\section*{Spreading of a long terrace edge under a half-space pad}

\subsection*{Problem and conventions}

A masked etch-back has left a thickness terrace in an oxide film: a long straight step of height $h_0=200$~nm at $x=0$, with the high side at $x>0$. All other edges are taken to be infinitely far away. The height $h(x,t)$ is measured from the plane midway between the two levels. That plane moves down at the blanket removal rate $K=K_pVp_0$, where $K_p$ is the Preston coefficient, $V$ the sliding speed and $p_0$ the mean pressure.

The model has these premises:
\begin{itemize}
\item Removal follows Preston's law, with constant $K_p$ and $V$.
\item The pad is a linear elastic, frictionless half-space in plane strain, with modulus $E^*=E/(1-\nu^2)$. The wafer is rigid and slopes are small.
\item Contact is full, and the contact traction may have either sign. The last section treats a pad that cannot pull.
\end{itemize}

With the excess pressure $q=p-p_0$, Preston's law reads
\begin{equation}
\frac{\partial h}{\partial t}=-K_pV\,q .
\label{eq:preston}
\end{equation}

The half-width $w$ is the distance from $x=0$ at which $h=h_0/4$. The edge is vertical at $t=0$. In this exercise a reading at $t_1=20$~s gives $w_1=100~\mu$m. What is $w$ at $t_2=120$~s?

\subsection*{Wrong attempt (do not use)}

\textbf{This attempt is wrong, and so is its answer.}

The pad presses harder on crests than in troughs, so let the excess pressure oppose the curvature:
\begin{equation}
q=-B\,\frac{\partial^2h}{\partial x^2},\qquad B\ \text{constant}.
\label{eq:wrong}
\end{equation}
Equation~\eqref{eq:preston} then becomes a diffusion equation with $D=K_pVB$, and the step evolves as
\begin{equation}
h=\frac{h_0}{2}\,\mathrm{erf}\!\left(\frac{x}{2\sqrt{Dt}}\right).
\end{equation}
Its half-width is $w=2\zeta\sqrt{Dt}$, with $\mathrm{erf}\,\zeta=1/2$. Fixing $D$ by the reading gives
\begin{equation}
w(t_2)=w_1\sqrt{t_2/t_1},
\end{equation}
which is 245~$\mu$m. \textbf{(Wrong answer.)}

\subsection*{The symptom}

Stretch the topography by a factor $\lambda$ in both directions, so that $h(x)$ becomes $\lambda h(x/\lambda)$. A half-space has no thickness or other length of its own. Its strains at corresponding points are therefore unchanged, and so is $q$. The right side of \eqref{eq:wrong}, however, is divided by $\lambda$.

The units show the same fault. $B$ has the unit of pressure times length, but the linear response of the pad contains $E^*$ and no length from which to build $B$.

\subsection*{The faulty line}

The fault is \eqref{eq:wrong}. It makes the pressure at a point depend on the local curvature, whereas the pressure on an elastic half-space depends on the whole profile.

\subsection*{Mended derivation}

Let $u$ be the surface displacement into the pad. Superposing line loads gives
\begin{equation}
\frac{du}{dx}=-\frac{2}{\pi E^*}\,\mathrm{PV}\!\!\int_{-\infty}^{\infty}\frac{q(s)}{x-s}\,ds .
\end{equation}
For $q=q_k\cos kx$ with $k>0$, the substitution $r=x-s$ and $\int_{-\infty}^{\infty}\sin(kr)/r\,dr=\pi$ turn the principal value into $\pi q_k\sin kx$. Integration over $x$ gives $u=(2q_k/E^*k)\cos kx$, up to a constant. In full contact $u$ equals $h$ up to a constant, so each Fourier component obeys
\begin{equation}
q_k=\frac{E^*}{2}|k|\,h_k,\qquad
\frac{dh_k}{dt}=-c|k|\,h_k,\qquad
c=\frac{K_pVE^*}{2}.
\label{eq:right}
\end{equation}
Here $c$ is a speed. The factor $e^{-c|k|t}$ corresponds to convolution with the Cauchy kernel
\begin{equation}
G(x,t)=\frac1\pi\int_0^\infty e^{-ckt}\cos kx\,dk=\frac{1}{\pi}\,\frac{ct}{x^2+c^2t^2}.
\end{equation}
Applied to the initial step $(h_0/2)\,\mathrm{sgn}\,x$, it gives
\begin{equation}
h(x,t)=\frac{h_0}{2}\int_{-x}^{x}G(s,t)\,ds=\frac{h_0}{\pi}\arctan\frac{x}{ct}.
\label{eq:arctan}
\end{equation}
Since $\arctan 1=\pi/4$, the half-width is $w=ct$. It grows in proportion to time.

\subsection*{Size of the error}

The reading gives $c=w_1/t_1=5~\mu$m/s. Hence
\begin{equation}
w(t_2)=w_1\,\frac{t_2}{t_1},
\end{equation}
which is 600~$\mu$m. The diffusion answer is too small by 355~$\mu$m; it is 40.8\% of the correct width. Asked when the edge reaches the correct width, the diffusion law would answer 720~s instead of 120~s.

The half-width $w$ is plotted here against time for both laws, each fixed by the reading of 100~$\mu$m at 20~s. Between the start and the reading the diffusion law gives the wider edge; after the reading it gives the narrower one, and its shortfall keeps growing up to $t_2$.

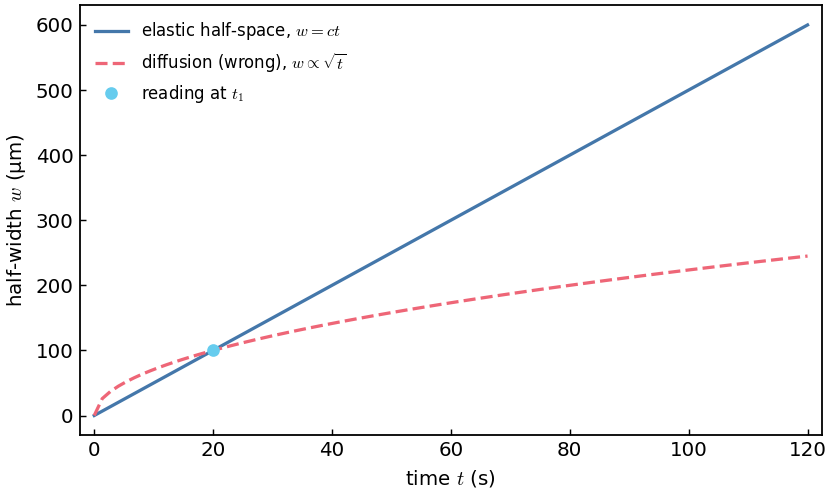

\subsection*{When the pressure is non-negative}

Inserting \eqref{eq:arctan} into \eqref{eq:preston} gives
\begin{equation}
p=p_0+\frac{E^*h_0}{2\pi}\,\frac{x}{x^2+c^2t^2}.
\end{equation}
The minimum lies on the low side, at $x=-ct$. With $E^*/(2c)=1/(K_pV)$ it is
\begin{equation}
p_{\min}=p_0\left(1-\frac{h_0}{2\pi Kt}\right).
\end{equation}
Thus $p\ge0$ everywhere if and only if $Kt\ge h_0/(2\pi)$. For $K=3$~nm/s this means $t\ge10.6$~s, which both $t_1$ and $t_2$ satisfy.

Before that time the model needs tension, so \eqref{eq:arctan} does not describe a pad that cannot pull and starts on a vertical edge. Such a pad does follow the model if it starts on an arctangent edge of half-width $w_0\ge ch_0/(2\pi K)$. Then $w=w_0+ct$, with $t$ counted from that start, and the pressure stays non-negative throughout.